# Self-similar pinch-off and conductance collapse of a filament neck

A metal filament bridges an oxide between two electrodes. Capillarity moves metal atoms along its surface, away from the thinnest section, until the bridge parts at a time $t_p$. The derivation below gives the shape scale of the neck before that instant and the law by which its conductance vanishes:

$$
G\simeq\frac{[B(t_p-t)]^{1/4}}{c\,\rho},\qquad t\to t_p^- .
$$

Here $\rho$ is the resistivity, $B$ collects the surface-diffusion parameters, and $c$ is a pure number fixed by the similarity shape.

## Premises and conventions

The neck is a body of revolution about the $z$ axis with radius $r(z,t)$, symmetric about its throat at $z=0$. Subscripts $z$ and $t$ denote partial derivatives, and $w=\sqrt{1+r_z^2}$, so that an element of arc along the profile has length $w\,dz$.

1. The metal–oxide interface has an isotropic energy $\gamma$ per area. The oxide follows the interface without stress and conducts no current.
2. Atoms move by interface diffusion alone, with constant diffusivity $D_s$ and constant areal density $\nu$ of mobile atoms. Each atom has volume $\Omega$. Metal volume is conserved.
3. The temperature $T$ is uniform, and the electric current exerts no force on the atoms.
4. Conduction is ohmic and local, with constant resistivity $\rho$.
5. Close to pinch-off the neck has a self-similar shape that joins flanks of finite, nonzero slope. The similarity equation derived below is taken to possess a positive, even solution with such flanks, whose tail can be expanded in descending powers of distance.

## Capillary driving force

The interface area and the enclosed volume are

$$
A=\int 2\pi r w\,dz,\qquad V_m=\int \pi r^2\,dz .
$$

Let the radius change by $\delta r(z)$, with $\delta r$ zero at the ends. Variation of the area and one integration by parts give

$$
\delta A=\int 2\pi\left[w-\frac{\partial}{\partial z}\left(\frac{r r_z}{w}\right)\right]\delta r\,dz .
$$

Since $\partial_z(r_z/w)=r_{zz}/w^3$, the bracket equals $w-r_z^2/w-r r_{zz}/w^3$. The first two terms combine to $1/w$. Therefore

$$
\delta A=\int 2\pi r\,\kappa\,\delta r\,dz,\qquad
\kappa=\frac{1}{r w}-\frac{r_{zz}}{w^3}. \tag{1}
$$

The volume changes by $\delta V_m=\int 2\pi r\,\delta r\,dz$. Metal added at one place thus raises the area by $\kappa$ per unit added volume. The chemical potential of an atom, apart from a constant, is

$$
\mu=\Omega\gamma\kappa . \tag{2}
$$

The sign convention makes $\kappa$ positive for a cylinder, where $\kappa=1/r$.

## Evolution of the profile

The number of atoms crossing unit length of a circumferential line per unit time is the mobility $D_s/(k_BT)$ times the density $\nu$ times the force $-\partial\mu/\partial(\text{arc})$:

$$
J=-\frac{D_s\nu}{k_BT}\,\frac{\mu_z}{w}
=-\frac{D_s\nu\Omega\gamma}{k_BT}\,\frac{\kappa_z}{w}. \tag{3}
$$

The circumference at $z$ is $2\pi r$, so the volume current along the neck is $2\pi r\Omega J$. Conservation of volume in a slice reads

$$
\frac{\partial}{\partial t}(\pi r^2)=-\frac{\partial}{\partial z}(2\pi r\Omega J).
$$

Insertion of (3) and division by $2\pi r$ give

$$
r_t=\frac{B}{r}\,\frac{\partial}{\partial z}\left(\frac{r\,\kappa_z}{w}\right),
\qquad B=\frac{D_s\gamma\Omega^2\nu}{k_BT}. \tag{4}
$$

The constant $B$ has the dimension length$^4$/time.

## Why the exponent is one quarter

A self-similar neck has the form $r=a(t)f(z/\lambda(t))$. The slope of its flank is $(a/\lambda)f'$, where $f'$ tends to a constant far from the throat. The flank joins an outer region whose slope is stationary on the time scale of the vanishing neck. Hence $a/\lambda$ is constant and can be absorbed into $f$. One length $\ell(t)$ remains:

$$
r(z,t)=\ell(t)f(\xi),\qquad \xi=\frac{z}{\ell(t)}. \tag{5}
$$

At fixed $z$, $\partial\xi/\partial t=-\xi\dot\ell/\ell$, and so

$$
r_t=\dot\ell\,(f-\xi f'). \tag{6}
$$

The slope $r_z=f'$ carries no factor $\ell$, the curvature is $\kappa=K/\ell$, and each $z$ derivative brings a factor $1/\ell$. With

$$
K=\frac{1}{f\sqrt{1+f'^2}}-\frac{f''}{(1+f'^2)^{3/2}},
$$

equation (4) becomes

$$
\ell^3\dot\ell\,(f-\xi f')=\frac{B}{f}\frac{d}{d\xi}\left(\frac{fK'}{\sqrt{1+f'^2}}\right).
$$

The right side depends on $\xi$ and not on time. At $\xi=0$ the bracket on the left equals $f(0)>0$, so $\ell^3\dot\ell$ is constant. Since the neck shrinks, write $\ell^3\dot\ell=-CB$ with $C>0$. Integration with $\ell(t_p)=0$ yields $\ell^4=4CB(t_p-t)$. A constant factor in $\ell$ can be moved into $f$ and $\xi$ without changing (5), and the choice $C=1/4$ fixes it:

$$
\boxed{\;\ell(t)=[B\tau]^{1/4},\qquad \tau=t_p-t\;} \tag{7}
$$

The profile then obeys

$$
\xi f'-f=\frac{4}{f}\frac{d}{d\xi}\left(\frac{fK'}{\sqrt{1+f'^2}}\right). \tag{8}
$$

The throat radius is $f(0)\ell$, and the axial extent of the neck is proportional to the same $\ell$. Both vary as $(B\tau)^{1/4}$.

## Conical flanks and conserved volume

Let $f\simeq m\xi$ for large positive $\xi$, where $m$ is the tangent of the cone's half-angle. This leading term cancels on the left of (8). On the cone, $K=1/(m\xi\sqrt{1+m^2})$, and the right side of (8) is

$$
\frac{4}{m\xi}\frac{d}{d\xi}\left[-\frac{1}{(1+m^2)\xi}\right]
=\frac{4}{m(1+m^2)\xi^3}.
$$

A correction $\beta\xi^{-3}$ in $f$ contributes $-4\beta\xi^{-3}$ to the left side. Equating the coefficients gives

$$
f=m\xi-\frac{1}{m(1+m^2)\xi^3}+\cdots . \tag{9}
$$

At fixed $z>0$ this means

$$
r=mz-\frac{B\tau}{m(1+m^2)z^3}+\cdots .
$$

As $\tau\to0$ the profile tends to the cone $r=mz$. The flank approaches it from below, because metal leaving the throat is deposited there.

Conservation of this metal gives an integral condition on the shape. Multiply (8) by $f$ and use

$$
\xi ff'-f^2=\frac{d}{d\xi}\left(\frac{\xi f^2}{2}\right)-\frac32f^2 .
$$

Integrate from $0$ to $X$. By symmetry $K'(0)=0$, so the flux vanishes at the throat. Since $\int_0^X m^2\xi^2d\xi=m^2X^3/3$, the result can be written

$$
\frac X2\left[f(X)^2-m^2X^2\right]
-\frac32\int_0^X(f^2-m^2\xi^2)\,d\xi
=4\left.\frac{fK'}{\sqrt{1+f'^2}}\right|_X .
$$

By (9), $f^2-m^2\xi^2\simeq-2/[(1+m^2)\xi^2]$. The first term and the right side therefore both vanish as $1/X$. Hence

$$
\int_0^\infty(f^2-m^2\xi^2)\,d\xi=0. \tag{10}
$$

The excess metal near the throat, measured against the limiting cone, equals the deficit farther out.

## Conductance of the similarity neck

Let planes at $z=\pm L$ be equipotentials, with the similarity profile between them. The potential satisfies Laplace's equation, with no normal current at the side wall. Measured in units of $\ell$, the shape extends over $|\xi|<\Lambda=L/\ell$. Laplace's equation contains no length of its own, so the resistance is

$$
R=\frac{\rho}{\ell}\,c(\Lambda), \tag{11}
$$

where $c(\Lambda)$ is dimensionless. It remains to show that $c(\Lambda)$ tends to a finite, nonzero limit.

### Upper bound on the resistance

Thomson's principle states that, among divergence-free current densities $\mathbf j$ tangent to the insulating wall and carrying a total current $I$, the physical one minimises the dissipated power. Hence $I^2R\le\rho\int|\mathbf j|^2dV$ for each admissible field.

Let $s$ be the distance from the axis, and choose

$$
j_z=\frac{I}{\pi r^2},\qquad j_s=\frac{I s r_z}{\pi r^3}.
$$

The radial part of the divergence is $2Ir_z/(\pi r^3)$, and $\partial_z j_z$ is its negative. At the wall $j_s/j_z=r_z$, so the current follows the wall. Integration over a disc gives

$$
\int_0^r |\mathbf j|^2\,2\pi s\,ds
=\frac{I^2}{\pi r^2}\left(1+\frac{r_z^2}{2}\right).
$$

The resistance therefore satisfies

$$
R\le\frac{\rho}{\pi}\int_{-L}^{L}\frac{1+r_z^2/2}{r^2}\,dz. \tag{12}
$$

### Lower bound on the resistance

Dirichlet's principle states that the physical potential minimises $\int|\nabla\phi|^2dV/\rho$ for a fixed voltage $V$ between the end planes. This minimum is the power $V^2/R$. Take a trial potential that depends on $z$ alone, with $\phi_z$ proportional to $1/r^2$ and normalised to the voltage $V$. Its power is $V^2$ divided by $\rho\int dz/(\pi r^2)$, and thus

$$
R\ge\frac{\rho}{\pi}\int_{-L}^{L}\frac{dz}{r^2}. \tag{13}
$$

### The limit of long flanks

If $\Lambda'>\Lambda$, the physical current field of the longer neck, restricted to $|\xi|<\Lambda$, is an admissible trial field for the shorter one. Its power there is no larger than its total power. Thomson's principle gives $c(\Lambda)\le c(\Lambda')$. Thus $c(\Lambda)$ does not decrease with $\Lambda$.

It is also bounded above by (12), because $f\simeq m\xi$ makes the integral converge. A nondecreasing bounded function has a limit, $c$. With the symmetry of the profile, (12) and (13) enclose it:

$$
c_-\le c\le c_+,\qquad
c_-=\frac2\pi\int_0^\infty\frac{d\xi}{f^2},\qquad
c_+=\frac2\pi\int_0^\infty\frac{1+f'^2/2}{f^2}\,d\xi. \tag{14}
$$

For fixed $L$, $\Lambda=L/\ell\to\infty$ as $\tau\to0$. Let a finite, constant resistance $R_s$ lie in series beyond the end planes. The total conductance is

$$
G=\left[R_s+\frac{\rho}{\ell}c(L/\ell)\right]^{-1}.
$$

Multiplication by $\rho/\ell$ gives $\rho G/\ell=[R_s\ell/\rho+c(L/\ell)]^{-1}$, which tends to $1/c$. Therefore

$$
\boxed{\;G\simeq\frac{\ell}{c\rho}
=\frac{(B\tau)^{1/4}}{c\rho},\qquad \tau\to0^+\;} \tag{15}
$$

The cross-section of the throat scales as $\ell^2$ and the length over which the current is constricted scales as $\ell$. Their ratio gives the single power of $\ell$ in (15).

## Consequences for the time course

Differentiation of the leading law gives

$$
\frac{dG}{dt}=-\frac{G}{4\tau}\propto-\tau^{-3/4}. \tag{16}
$$

The conductance goes to zero while its rate of fall diverges. To halve $G$, the remaining time must shrink to $1/16$ of its value, so the halving uses $15/16$ of the time that was left.

The fourth power $G^4$ is linear in time. Two values $G_1$ and $G_2$ at times $t_1<t_2$ within the range of (15) determine the pinch-off time:

$$
t_p=\frac{t_2G_1^4-t_1G_2^4}{G_1^4-G_2^4}. \tag{17}
$$

Neither $B$, $\rho$ nor $c$ enters this extrapolation.

## Numerical illustration: the last microsecond

Consider a model metal neck in an oxide at 300 K. Its assumed parameters are an interface energy $\gamma=$ 1 J/m², an atomic volume $\Omega=$ 0.02 nm³, a mobile-atom density $\nu=$ 10 nm⁻² and a diffusivity $D_s=$ 10⁻⁶ cm²/s. Equation (4) gives $B=$ 0.0966 nm⁴/ns.

For the resistivity, the model assumes one conduction electron per atom and a mean free path $\lambda_e=$ 0.3 nm. The free-electron Drude formula, with electron density $n=1/\Omega$ and Fermi wavenumber $k_F=(3\pi^2n)^{1/3}$, reads

$$
\rho=\frac{\hbar k_F}{ne^2\lambda_e}
$$

and gives $\rho=$ 3.12 × 10⁻⁶ Ω m.

The number $c$ requires a shape. In place of a solution of (8), the illustration uses a trial profile with an assumed flank slope $m=$ 1 and an assumed throat coefficient $f(0)=$ 0.9:

$$
f^2=m^2\xi^2+\alpha\,\frac{b^2-\xi^2}{b^4+\xi^4},
\qquad \alpha=\frac{2}{1+m^2},\qquad b^2=\frac{\alpha}{f(0)^2}. \tag{18}
$$

At large $\xi$ the added term is $-\alpha/\xi^2$, as (9) requires. Its integral vanishes because, with $\xi=by$,

$$
\int_0^\infty\frac{dy}{1+y^4}=\int_0^\infty\frac{y^2\,dy}{1+y^4},
$$

which follows from the substitution $y\to1/y$. The profile thus satisfies (10). The smallest value of $d(f^2)/d(\xi^2)$ is 0.164. It is positive, so the radius grows steadily from the throat. Equation (8) is not imposed at each $\xi$, and the conductances below belong to this trial shape.

As pinch-off nears, the throat sinks towards the apex of the limiting cone $r=mz$, while the flanks farther out stay close to that cone. The curves show one half of the symmetric trial profile, $r=\ell f(z/\ell)$, at remaining times $\tau$ of 1000 ns, 100 ns and 10 ns, with $m=$ 1, $f(0)=$ 0.9 and $B=$ 0.0966 nm⁴/ns held fixed.

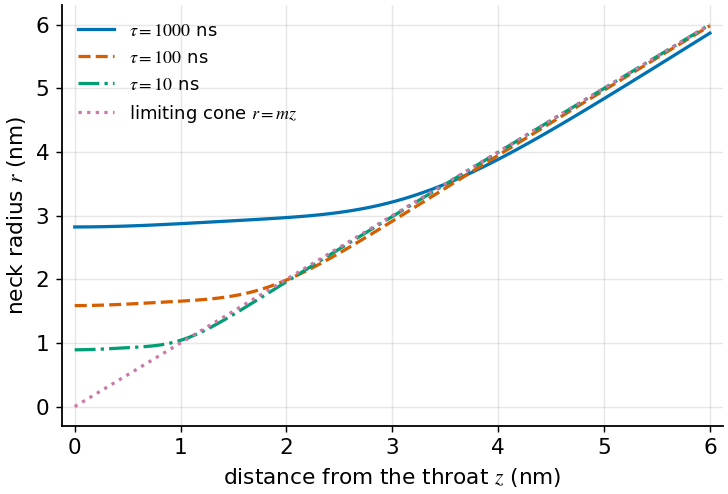

The integrals (14) give $c_-=$ 1.37 and $c_+=$ 1.67. With long flanks and $R_s=0$, the conductance lies between $\ell/(c_+\rho)$ and $\ell/(c_-\rho)$:

| $\tau$ (ns) | $\ell$ (nm) | throat radius (nm) | lower bound on $G$ (mS) | upper bound on $G$ (mS) |
|---:|---:|---:|---:|---:|
| 1000 | 3.13 | 2.82 | 0.600 | 0.732 |
| 100 | 1.76 | 1.59 | 0.337 | 0.412 |
| 10 | 0.991 | 0.892 | 0.190 | 0.232 |

At the last listed time the throat radius still exceeds both the assumed mean free path and the atomic length $\Omega^{1/3}=$ 0.271 nm. Between the first and last rows the remaining time falls by a factor of 100, while the neck radius and the conductance each fall by a factor of 3.16. The rest of the conductance is lost in the final 10 ns before pinch-off.